\section*{Duality in a single-grain-thick polycrystalline film}

\textbf{Student.} My model is a polycrystalline silicon film one grain thick, with a barrier $\phi$ that varies from place to place. You claim that the spread of the barriers drops out of its conductivity. Why should it? Each low barrier conducts exponentially better than each high one.

\textbf{Lecturer.} First the model. Each barrier runs through the full thickness, so the film is a two-dimensional sheet. The response is ohmic, and the local sheet conductivity is
\begin{equation}
\sigma(\mathbf r)=\sigma_0\,e^{-\phi(\mathbf r)/kT},
\label{local}
\end{equation}
with one constant $\sigma_0$. Define
\begin{equation}
s=e^{\langle\ln\sigma\rangle}=\sigma_0\,e^{-\phi_0/kT},\qquad \phi_0=\langle\phi\rangle .
\label{sdef}
\end{equation}
The logarithm is taken of $\sigma$ divided by a fixed unit of conductance, which cancels on exponentiation. The claim is $\sigma_{\rm eff}=s$ for a large isotropic film in which the deviations $\phi-\phi_0$ and $-(\phi-\phi_0)$ have the same joint statistics at all sets of points.

\textbf{Student.} That is a lot of statistics. Can I see it happen in a circuit I can solve by hand?

\textbf{Lecturer.} Five resistors will do. Put an electrode L on the left at voltage 1, in units of the applied voltage, and an electrode R on the right at 0. Between them sit an upper node U and a lower node D. The bonds are
\[
g_1:\ \text{L--U},\quad g_2:\ \text{U--R},\quad g_3:\ \text{L--D},\quad g_4:\ \text{D--R},\quad g_5:\ \text{U--D}.
\]
Each $g_i$ is a conductance $\sigma_0e^{-\phi_i/kT}$.

\textbf{Student.} Why may I compare the conductance of this circuit with a sheet conductivity?

\textbf{Lecturer.} Set all bonds equal to $g$. Then U and D sit at the same voltage, and two rows conduct in parallel, each with two bonds in series. The total is $2\times g/2=g$. So the circuit is a square patch, and its conductance is that of one square of sheet.

\subsection*{Solving the five-bond patch}

\textbf{Student.} Then I write current conservation at the two free nodes:
\begin{equation}
\begin{aligned}
(g_1+g_2+g_5)V_U-g_5V_D&=g_1,\\
-g_5V_U+(g_3+g_4+g_5)V_D&=g_3 .
\end{aligned}
\label{nodes}
\end{equation}
The current leaving L is $g_1(1-V_U)+g_3(1-V_D)$. Since the applied voltage is 1, that is the conductance:
\begin{equation}
G=\frac{g_1g_2(g_3+g_4)+g_3g_4(g_1+g_2)+g_5(g_1+g_3)(g_2+g_4)}
{(g_1+g_2)(g_3+g_4)+g_5(g_1+g_2+g_3+g_4)} .
\label{bridge}
\end{equation}

\textbf{Lecturer.} Now put in barriers. Let two of them lie at $\phi_0-w$, two at $\phi_0+w$, and one at $\phi_0$. With $x=e^{w/kT}$, arrange them as
\begin{equation}
g_1=g_4=sx,\qquad g_2=g_3=\frac{s}{x},\qquad g_5=s .
\label{pattern}
\end{equation}
The low barriers face each other across the diagonal. What is $G$?

\textbf{Student.} Let $c=x+1/x$. The numerator of (\ref{bridge}) is $2s^3c+s^3c^2$ and the denominator is $s^2c^2+2s^2c$. The ratio is
\begin{equation}
G=s\,\frac{c(2+c)}{c(c+2)}=s=\sigma_0e^{-\phi_0/kT}.
\label{exact}
\end{equation}
The width $w$ has cancelled. But the plain mean of my five conductances is larger than $s$. Take 300 K, with an assumed mean barrier of 0.20 eV and an assumed $w$ of 50 meV. Then $x$ is 6.92, and the plain mean is 3.02 times $s$. Where did that advantage go?

\textbf{Lecturer.} Follow the current. Equations (\ref{nodes}) give
\begin{equation}
V_U=\frac{x}{1+x},\qquad V_D=\frac{1}{1+x}.
\label{volts}
\end{equation}
The current from L to U is $sx(1-V_U)=sx/(1+x)$, which is 87.4\% of the total for your numbers. The current from U to D is $s(V_U-V_D)=s(x-1)/(x+1)$, or 74.7\% of the total.

\textbf{Student.} So it enters over a low barrier, crosses the middle bond, and leaves over the other low barrier.

\textbf{Lecturer.} Yes. As $x$ grows without bound, the share of that path tends to 1, and so does the voltage across the middle bond. The low barriers then cost no voltage, and the bond at $\phi_0$ sets the current. For finite $x$, the leakage over the high barriers makes up the difference, so that $G=s$ at every $x$. For your parameters the model conductance lies a factor of 2290 below $\sigma_0$.

\subsection*{Was the middle bond rigged?}

\textbf{Student.} I object. You put a bond at exactly $\phi_0$ in the middle, and then you found $\phi_0$.

\textbf{Lecturer.} A fair objection. Change it. Let $g_5=sy$ and keep the other four.

\textbf{Student.} Equation (\ref{bridge}) now gives
\begin{equation}
\frac{G(y)}{s}=\frac{2+cy}{c+2y}.
\label{middle}
\end{equation}
For a low middle barrier, $y=x$, this is 2.43. For a high one, $y=1/x$, it is 0.411. Neither equals 1, so the result is gone.

\textbf{Lecturer.} Multiply your two numbers.

\textbf{Student.} From (\ref{middle}), $G(1/y)/s=(2y+c)/(cy+2)$. That is the reciprocal of $G(y)/s$, so the product is 1.

\textbf{Lecturer.} If the two middle barriers are equally likely, the mean of $\ln G$ is therefore $\ln s$. This pairing comes from a property of the whole circuit. Replace every conductance by $s^2/g$, and exchange the places of bonds 2 and 3. Then
\begin{equation}
G\!\left(\frac{s^2}{g_1},\frac{s^2}{g_3},\frac{s^2}{g_2},\frac{s^2}{g_4},\frac{s^2}{g_5}\right)
=\frac{s^2}{G(g_1,g_2,g_3,g_4,g_5)} .
\label{dual}
\end{equation}
You can check it by multiplying the numerator and denominator on the left by the product of all five $g_i$: the two polynomials in (\ref{bridge}) change places, up to powers of $s$.

\textbf{Student.} And what does the exchange of bonds 2 and 3 mean?

\textbf{Lecturer.} It is a quarter turn followed by a top-to-bottom reflection, and the reflection leaves $G$ unchanged. Draw a new circuit with one node in the left triangle L--U--D and one in the right triangle U--R--D. Its electrodes are the regions above and below the patch. Every old bond is crossed by one new bond. Give the new bond a voltage $i/s$ and a current $sv$, where $i$ and $v$ are the old bond's current and voltage. The old node law becomes the new loop law, and the old loop law becomes the new node law. The new bond has conductance $sv/(i/s)=s^2/g$. The new circuit again has five bonds in the same layout, turned by $90^\circ$.

\textbf{Student.} Then I can get (\ref{exact}) without the node equations. The pattern (\ref{pattern}) goes over into its own mirror image, top to bottom. A mirror image has the same $G$, so (\ref{dual}) reads $G=s^2/G$.

\textbf{Lecturer.} And since $G$ is positive, $G=s$. That is the whole theorem in five bonds.

\subsection*{All five barriers random}

\textbf{Student.} It still needs a special pattern. In my film nobody arranges the barriers.

\textbf{Lecturer.} Then let each of the five barriers be $\phi_0+w$ or $\phi_0-w$, independently and with equal probability. There are $2^5=32$ equally likely patches. The operation in (\ref{dual}) sends each patch to another of the 32, or to itself, and no two patches to the same one. Summing the logarithm of (\ref{dual}) over all of them gives
\begin{equation}
\sum_{j=1}^{32}\ln\frac{G_j}{s}=-\sum_{j=1}^{32}\ln\frac{G_j}{s}=0 .
\label{sum}
\end{equation}
The geometric mean of the patch conductances is $s$, for every $w$.

\textbf{Student.} But their arithmetic mean is not. I get 2.14 times $s$ for my parameters. Which mean am I supposed to believe?

\textbf{Lecturer.} For small patches they answer different questions, because $G$ fluctuates from patch to patch. Equation (\ref{dual}) says more than (\ref{sum}): the values $\ln(G/s)$ and $-\ln(G/s)$ are equally likely. Now suppose that in a large film the conductance per square tends to one value, the same for every sample. A distribution of $\ln(G/s)$ that is symmetric about zero can concentrate on a single value in one way: that value is zero. This is how the geometric mean of the small patch becomes the conductivity of the large film.

\subsection*{The general statement}

\textbf{Student.} You have just used a symmetry of large samples that you proved for five bonds. Show me the continuous film.

\textbf{Lecturer.} Let $\mathbf E$ be the field and $\mathbf j$ the sheet current density. In the steady state,
\begin{equation}
\nabla\cdot\mathbf j=0,\qquad \partial_xE_y-\partial_yE_x=0,\qquad \mathbf j=\sigma\mathbf E .
\label{laws}
\end{equation}
Let $\mathsf R$ be the turn by $+90^\circ$, so $\mathsf R(v_x,v_y)=(-v_y,v_x)$. Define
\begin{equation}
\mathbf E'=\frac{\mathsf R\,\mathbf j}{s},\qquad \mathbf j'=s\,\mathsf R\,\mathbf E .
\label{newfields}
\end{equation}

\textbf{Student.} The curl of $\mathbf E'$ is $(\partial_xj_x+\partial_yj_y)/s$, which vanishes. The divergence of $\mathbf j'$ is $-s(\partial_xE_y-\partial_yE_x)$, which vanishes too. And $\mathbf j'=s\,\mathsf R\,\mathbf j/\sigma=(s^2/\sigma)\mathbf E'$. So the new fields solve a film with local conductivity $s^2/\sigma$.

\textbf{Lecturer.} Now average over the area. Isotropy means $\langle\mathbf j\rangle=\sigma_{\rm eff}\langle\mathbf E\rangle$ with a scalar $\sigma_{\rm eff}$. Then $\langle\mathbf E'\rangle=(\sigma_{\rm eff}/s)\mathsf R\langle\mathbf E\rangle$ and $\langle\mathbf j'\rangle=s\,\mathsf R\langle\mathbf E\rangle$, so
\begin{equation}
\sigma_{\rm eff}\!\left[\frac{s^2}{\sigma}\right]=\frac{s^2}{\sigma_{\rm eff}[\sigma]} .
\label{reciprocal}
\end{equation}
This is (\ref{dual}) for the continuous film. The step $\sigma\to s^2/\sigma$ reverses the sign of $\ln(\sigma/s)$ everywhere, that is, of $\phi-\phi_0$. By premise the reversed film has the same joint statistics. If these statistics fix the conductivity of a large film, both sides of (\ref{reciprocal}) equal $\sigma_{\rm eff}$, and
\begin{equation}
\sigma_{\rm eff}=s=e^{\langle\ln\sigma\rangle}.
\label{theorem}
\end{equation}

\subsection*{Is a symmetric histogram enough?}

\textbf{Student.} Why do you insist on joint statistics? I could measure a histogram of barriers, see that it is symmetric about $\phi_0$, and stop there.

\textbf{Lecturer.} Go back to the patch, keep the same five barriers, and move them. Put both low barriers in the upper row and both high ones in the lower row.

\textbf{Student.} Then $V_U=V_D=1/2$, and
\begin{equation}
G_{\parallel}=\frac s2\left(x+\frac1x\right).
\label{parallel}
\end{equation}
With both low barriers on the left and both high ones on the right, the two nodes again share one voltage, and $G_{\perp}=2s/(x+1/x)$. The histogram is the same and the results differ. But those patches have a preferred direction. An isotropic film with a symmetric histogram might still be safe.

\textbf{Lecturer.} Test it. Take a disc of radius 1 with a core of conductivity $a=sx$ that fills half its area, so the core radius squared is $1/2$. The shell has conductivity $b=s/x$. Surround it with a medium of conductivity $\sigma_*$ and ask for the $\sigma_*$ that leaves the outside field uniform. Take the potentials
\[
r\cos\theta\ \text{outside},\qquad (Br+C/r)\cos\theta\ \text{in the shell},\qquad Ar\cos\theta\ \text{in the core}.
\]
Continuity of potential and of normal current gives
\begin{equation}
B+C=1,\quad b(B-C)=\sigma_*,\quad B+2C=A,\quad b(B-2C)=aA .
\label{disc}
\end{equation}

\textbf{Student.} The last two give $C/B=(b-a)/[2(a+b)]$. With the first two,
\begin{equation}
\sigma_*=b\,\frac{3a+b}{a+3b}=s\,\frac{3x^2+1}{x(x^2+3)} .
\label{islands}
\end{equation}

\textbf{Lecturer.} Since the disc does not disturb the field outside it, you may replace more and more of the medium by scaled copies, until they fill the plane. The film then has half its area at $a$ and half at $b$. It is isotropic, because (\ref{disc}) holds for every direction of the field. Its histogram of $\ln\sigma$ is symmetric about $\ln s$. Yet
\begin{equation}
\frac{\sigma_*}{s}-1=-\frac{(x-1)^3}{x(x^2+3)},
\label{deficit}
\end{equation}
which is negative for $x>1$. For your parameters $\sigma_*$ is 0.411 times $s$.

\textbf{Student.} Because the good regions are islands, and the bad region surrounds them.

\textbf{Lecturer.} Yes. Reversing the barriers turns it into a film of bad islands in a good surrounding, which is a different film. Its conductivity is $s^2/\sigma_*$, as (\ref{reciprocal}) requires. The premise of (\ref{theorem}) asks that high and low regions be equivalent in shape and arrangement as well as in area; equal area alone does not guarantee $\sigma_{\rm eff}=s$.

Good islands in a bad surrounding conduct worse than $s$, and bad islands in a good surrounding conduct better, although both films have the same histogram. The plot shows the two conductivities, divided by $s$, against $w$ at 300 K, with half the area good and half bad. The curves separate as $w$ grows, and on the logarithmic axis they are mirror images about the line $\sigma_{\rm eff}=s$, as (\ref{reciprocal}) requires.

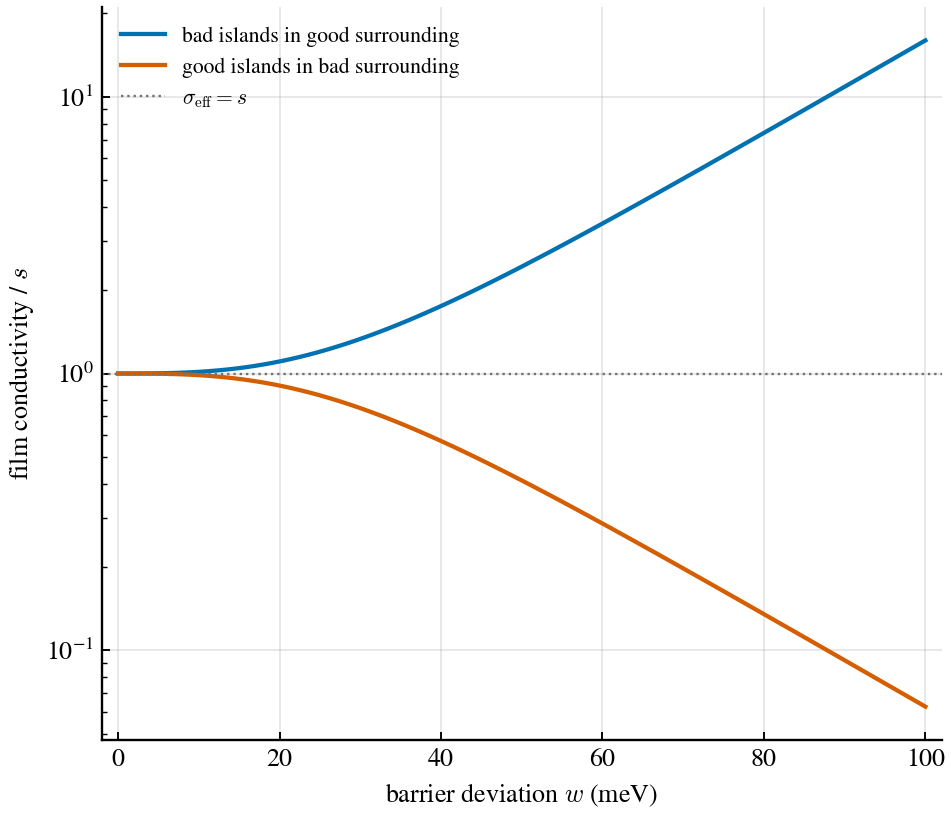

\subsection*{Gaussian barriers}

\textbf{Student.} Then what do I assume for a Gaussian film?

\textbf{Lecturer.} That $\phi$ is a Gaussian random field: the barriers at any set of points are jointly Gaussian. Let the mean be $\phi_0$, the standard deviation $w$, and let the covariance of two points depend on their distance alone. Such a field is fixed by its mean and covariance. Reversing $\phi-\phi_0$ leaves both unchanged, so the premise of (\ref{theorem}) holds, and
\begin{equation}
\sigma_{\rm eff}=\sigma_0e^{-\phi_0/kT}\quad\text{for every } w .
\label{gauss}
\end{equation}

\textbf{Student.} One last try. The area average of the conductivity is
\begin{equation}
\langle\sigma\rangle=\sigma_0\exp\!\left(-\frac{\phi_0}{kT}+\frac{w^2}{2k^2T^2}\right),
\label{mean}
\end{equation}
which is 6.49 times $s$ for my parameters. Why does the film not use it?

\textbf{Lecturer.} Because $\langle\mathbf j\rangle=\langle\sigma\mathbf E\rangle$, and this equals $\langle\sigma\rangle\langle\mathbf E\rangle$ if $\mathbf E$ is uniform. In the patch you saw the field withdraw from the low barriers: the voltage across L--U is $1/(1+x)$, and across U--R it is $x/(1+x)$.

\textbf{Student.} Could I tell the two formulas apart from the temperature dependence?

\textbf{Lecturer.} Let $\sigma_0$, $\phi_0$ and $w$ be independent of temperature, and define the activation energy as $-d\ln\sigma/d(1/kT)$. Equation (\ref{gauss}) gives $\phi_0$, which is 200 meV in your model. Equation (\ref{mean}) gives $\phi_0-w^2/kT$, which is 103 meV at 300 K. The first is the activation energy of the isotropic Gaussian film, and it is also that of the five-bond patch (\ref{pattern}), where $G=s$ at every temperature.